# Phonon harmonics in RIXS and the electron–phonon coupling

## 1. Premises and conventions

Setting: tetragonal BaTiO$_3$ at the Ti L$_3$ edge. An incoming photon lifts a Ti 2p$_{3/2}$ electron into an empty level. The same electron refills the core hole, and a photon leaves. The electrons return to their initial state, and the lattice may keep $n$ phonons.

The model rests on these premises.

1. There is one electronic ground state $|g\rangle$ and one electronic intermediate state $|e\rangle$, with vertical excitation energy $E_e$ (taken at the ground-state geometry).
2. There is one Einstein mode. The symbols $\omega_0$ and $M$ both denote energies. The zero-point energy is the same in both electronic states and is dropped. With $b$ the phonon annihilation operator,
$$H_g=\omega_0 b^\dagger b,\qquad H_e=E_e+\omega_0 b^\dagger b+M(b+b^\dagger),\qquad M>0 .$$
3. The mode starts in its vacuum $|0\rangle$.
4. The dipole operators act on the electrons alone.
5. The intermediate state has a Lorentzian lifetime width with half width at half maximum $\Gamma>0$, the same for all its phonon levels.
6. The prefactor of the intensity is taken as equal for all $n$.

Define
$$\Delta=\hbar\omega_{\rm in}-E_e,\qquad z=\Delta+i\Gamma,\qquad g=(M/\omega_0)^2 .$$
Negative $\Delta$ means a photon energy below the vertical excitation energy.

The Kramers–Heisenberg formula, in its resonant term, sums over the eigenstates $|\tilde m\rangle$ of the phonon part of $H_e$, with energies $\epsilon_m$. By premise 4 the dipole matrix elements factor out of this sum. Up to that common factor, the amplitude for leaving $n$ phonons is
$$A_n=\sum_{m=0}^{\infty}\frac{\langle n|\tilde m\rangle\langle\tilde m|0\rangle}{z-\epsilon_m},\qquad I_n\propto|A_n|^2 .$$
The line $n$ lies at energy loss $n\omega_0$.

## 2. Intermediate levels

Put $B=b+\sqrt g$. A constant shift leaves the commutator unchanged, so $[B,B^\dagger]=1$. Expand:
$$\omega_0B^\dagger B=\omega_0b^\dagger b+\omega_0\sqrt g\,(b+b^\dagger)+\omega_0g .$$
Since $\omega_0\sqrt g=M$,
$$\omega_0b^\dagger b+M(b+b^\dagger)=\omega_0(B^\dagger B-g).$$
Hence
$$\epsilon_m=\omega_0(m-g),\qquad |\tilde m\rangle=\frac{(B^\dagger)^m}{\sqrt{m!}}|\tilde0\rangle,\qquad B|\tilde0\rangle=0 .$$

## 3. Overlaps

Let $F_{nm}=\langle n|\tilde m\rangle$.

**Row $n=0$.** From $\langle0|b^\dagger=0$ follows $\langle0|B^\dagger=\sqrt g\,\langle0|$. Therefore
$$F_{0m}=\frac{g^{m/2}}{\sqrt{m!}}F_{00}.$$
Completeness requires $\sum_mF_{0m}^2=1$, so $F_{00}^2e^{g}=1$. Choose the phase of $|\tilde0\rangle$ so that $F_{00}=e^{-g/2}$.

**General row.** Use $\langle n|=\langle0|b^n/\sqrt{n!}$ and $b=B-\sqrt g$. The binomial theorem applies because $\sqrt g$ is a number:
$$F_{nm}=\frac1{\sqrt{n!}}\sum_{k=0}^{n}\binom nk(-\sqrt g)^{n-k}\langle0|B^k|\tilde m\rangle .$$
For $k\le m$, $B^k|\tilde m\rangle=\sqrt{m!/(m-k)!}\,|\widetilde{m-k}\rangle$; for $k>m$ it vanishes. Insert row 0:
$$F_{nm}=\frac{e^{-g/2}}{\sqrt{n!}}\sum_{k=0}^{\min(n,m)}\binom nk(-\sqrt g)^{n-k}\,\frac{\sqrt{m!}\;g^{(m-k)/2}}{(m-k)!}.$$
All overlaps are real, so $\langle\tilde m|0\rangle=F_{0m}$ and
$$A_n=\sum_{m=0}^{\infty}\frac{F_{nm}F_{0m}}{z-\omega_0(m-g)} .$$
Both factors carry the displaced state as second index. This fixes their relative signs.

## 4. Reduction to a single sum

Multiply the overlaps and collect powers of $g$:
$$F_{nm}F_{0m}=e^{-g}\sqrt{\frac{g^n}{n!}}\sum_{k=0}^{\min(n,m)}(-1)^{n-k}\binom nk\frac{g^{m-k}}{(m-k)!}.$$
Every denominator in $A_n$ has modulus at least $\Gamma$, so the double sum converges absolutely and may be reordered. With $l=m-k$ and $a_l=z+(g-l)\omega_0$,
$$A_n=e^{-g}\sqrt{\frac{g^n}{n!}}\sum_{l=0}^{\infty}\frac{g^l}{l!}\,D_n(a_l),\qquad D_n(a)=\sum_{k=0}^{n}\frac{(-1)^{n-k}\binom nk}{a-k\omega_0}.$$

**Claim.**
$$D_n(a)=\frac{n!\,\omega_0^n}{\prod_{k=0}^{n}(a-k\omega_0)} .$$

*Proof by induction.* For $n=0$ both sides are $1/a$. Pascal's rule gives $D_{n+1}(a)=D_n(a-\omega_0)-D_n(a)$. Insert the claim for $n$ and use the common denominator $\prod_{k=0}^{n+1}(a-k\omega_0)$. The numerator becomes
$$n!\,\omega_0^n\{a-[a-(n+1)\omega_0]\}=(n+1)!\,\omega_0^{n+1},$$
which is the claim for $n+1$. ∎

With $\sqrt{g^n/n!}\;n!\,\omega_0^n=\sqrt{n!}\,M^n$ the amplitude is
$$\boxed{A_n=\sqrt{n!}\,M^n\sum_{l=0}^{\infty}p_l\prod_{k=0}^{n}\frac1{z-(l+k-g)\omega_0},\qquad p_l=e^{-g}\frac{g^l}{l!}}$$
The weights $p_l$ form a Poisson distribution with mean $g$. No approximation has been made beyond the premises.

## 5. Large $|z|$

Hold $n$, $M$, $\omega_0$ fixed and let $|z|\to\infty$ with $\Gamma$ bounded below by a positive constant. Pull out $z^{-(n+1)}$:
$$A_n=\frac{\sqrt{n!}\,M^n}{z^{n+1}}\sum_lp_l\prod_{k=0}^{n}\frac1{1-u_k},\qquad u_k=\frac{(l+k-g)\omega_0}{z}.$$
Split the sum at $L=|z|/(2\omega_0)-n-g$.

- **Terms $l\le L$.** Here $|u_k|\le1/2$. The product equals $1+\sum_ku_k$ plus a remainder bounded by a constant times $(l+1)^2/|z|^2$. The Poisson distribution has a finite second moment, so the summed remainder is $O(|z|^{-2})$.
- **Terms $l>L$.** Here the product is bounded by $(|z|/\Gamma)^{n+1}$. All Poisson moments are finite, so by Markov's inequality the total weight of these terms falls faster than any power of $1/|z|$. Their contribution does too. The same holds for the error made by extending $1+\sum_ku_k$ to all $l$.

The mean of $l$ is $g$, so the linear term averages to
$$\Big\langle\sum_{k=0}^{n}u_k\Big\rangle=\frac{\omega_0}{z}\sum_{k=0}^{n}k=\frac{n(n+1)}2\,\frac{\omega_0}{z}.$$
Therefore
$$A_n=\frac{\sqrt{n!}\,M^n}{z^{n+1}}\left[1+\frac{n(n+1)}2\frac{\omega_0}{z}+O(|z|^{-2})\right].$$
Take the squared modulus and divide by the case $n=0$, which has no linear correction. With ${\rm Re}(1/z)=\Delta/|z|^2$,
$$\boxed{\frac{I_n}{I_0}=n!\left(\frac{M^2}{|z|^2}\right)^{n}\left[1+n(n+1)\frac{\omega_0\Delta}{|z|^2}+O(|z|^{-2})\right]}$$
The bracket tends to 1. This is the stated limit for $|z|$ much larger than $M$ and $\omega_0$.

**Why $n$ must be fixed.** Completeness of the states $|n\rangle$ gives
$$\sum_n|A_n|^2=\sum_m\frac{p_m}{|z-\omega_0(m-g)|^2}\le\frac1{\Gamma^2}.$$
The total intensity is finite, whereas $\sum_nn!\,(M^2/|z|^2)^n$ diverges for every $M>0$. The limiting form therefore cannot hold for all $n$ at one given $z$.

## 6. Reading off the coupling

To leading order the ratios contain $M/|z|$ and not $\omega_0$. Two neighbouring lines suffice:
$$M\simeq|z|\sqrt{\frac{I_1}{I_0}},\qquad M\simeq|z|\sqrt{\frac{I_2}{2I_1}} .$$
The second form does not need the elastic line. The spacing of the lines gives $\omega_0$, and then $g=(M/\omega_0)^2$.

For $n=1$ the intensity ratio carries the factor $1+2\omega_0\Delta/|z|^2$. Its square root is $1+\omega_0\Delta/|z|^2$ to first order, so the improved estimate is
$$M\simeq|z|\sqrt{\frac{I_1}{I_0}}\left(1-\frac{\omega_0\Delta}{|z|^2}\right).$$

**Displacement.** Let the mode have mass $\mu$ and coordinate $x=\sqrt{\hbar^2/(2\mu\omega_0)}\,(b+b^\dagger)$. From $b|\tilde0\rangle=-\sqrt g\,|\tilde0\rangle$,
$$\langle\tilde0|x|\tilde0\rangle=-2\sqrt g\sqrt{\frac{\hbar^2}{2\mu\omega_0}}=-\sqrt{\frac{2g\hbar^2}{\mu\omega_0}} .$$
The coupling $g$ thus measures how far the equilibrium position moves in the intermediate state.

## 7. Numerical illustration: BaTiO$_3$, Ti L$_3$ edge

Assumed model parameters: phonon energy $\omega_0$ = 60 meV, coupling $M$ = 75 meV, half width $\Gamma$ = 100 meV. They give $g$ = 1.56.

The columns "sum" use the boxed amplitude of section 4 with $l$ from 0 to 20. The columns "limit" use $n!\,(M^2/|z|^2)^n$.

| $\Delta$ (eV) | $I_1/I_0$, sum | $I_1/I_0$, limit | $I_2/I_0$, sum | $I_2/I_0$, limit |
|---|---|---|---|---|
| 0 | 0.221 | 0.562 | 0.0731 | 0.633 |
| −1 | 0.00506 | 0.00557 | 4.61 × 10⁻⁵ | 6.20 × 10⁻⁵ |
| −3 | 6.02 × 10⁻⁴ | 6.24 × 10⁻⁴ | 6.97 × 10⁻⁷ | 7.80 × 10⁻⁷ |

For both harmonics the relative error of the limit shrinks from row to row. At $\Delta=0$ the limit gives more than twice the summed $I_1/I_0$: there $|z|=\Gamma$, which is not much larger than $M$ or $\omega_0$.

Now treat the summed $I_1/I_0$ as a reading and recover $M$.

- At $\Delta$ = 0 eV the leading estimate $|z|\sqrt{I_1/I_0}$ is 47.0 meV.
- At $\Delta$ = −1 eV the leading estimate is 71.5 meV, and the improved estimate is 75.7 meV. The improved value lies closer to the input of 75 meV.

How far below the vertical excitation energy must the photon energy lie for $I_1/I_0$ to return the coupling? The figure shows both estimates of $M$, obtained from the summed $I_1/I_0$, against $\Delta$ for fixed $\omega_0$ = 60 meV, $M$ = 75 meV and $\Gamma$ = 100 meV. Away from $\Delta=0$, where both give 47.0 meV, the leading estimate climbs slowly towards the input from below, while the improved one first overshoots it and then settles close to it by $\Delta$ = −1 eV.

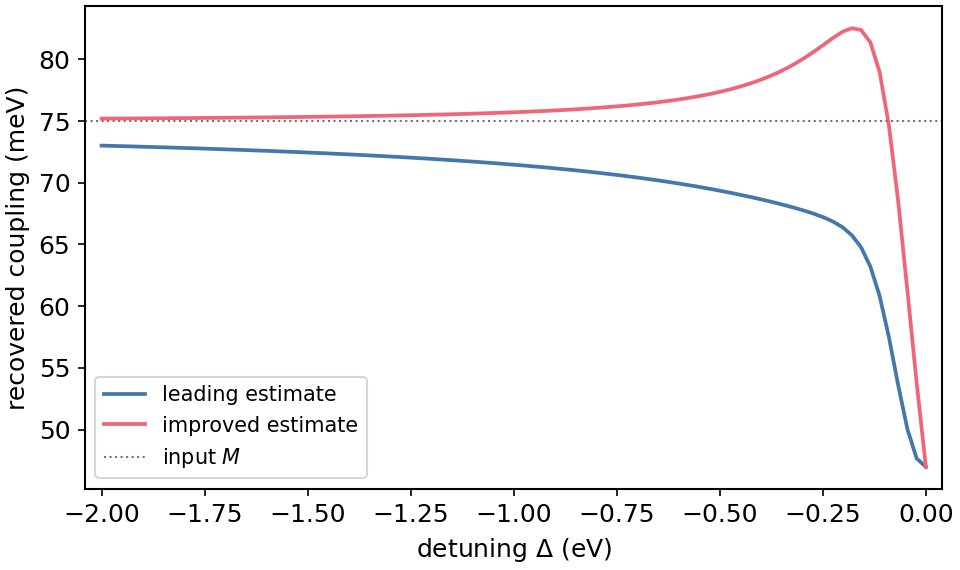

For the displacement, assume that the mode moves along the $c$ axis with the mass of one oxygen atom, $\mu$ = 15.999 amu. The equilibrium position then shifts by 0.117 Å. Against the lattice constant $c$ = 4.034 Å (300 K; compiled value listed by Wikipedia) this is 2.89 %. The shift belongs to the model, since it follows from the assumed $M$, $\omega_0$ and $\mu$.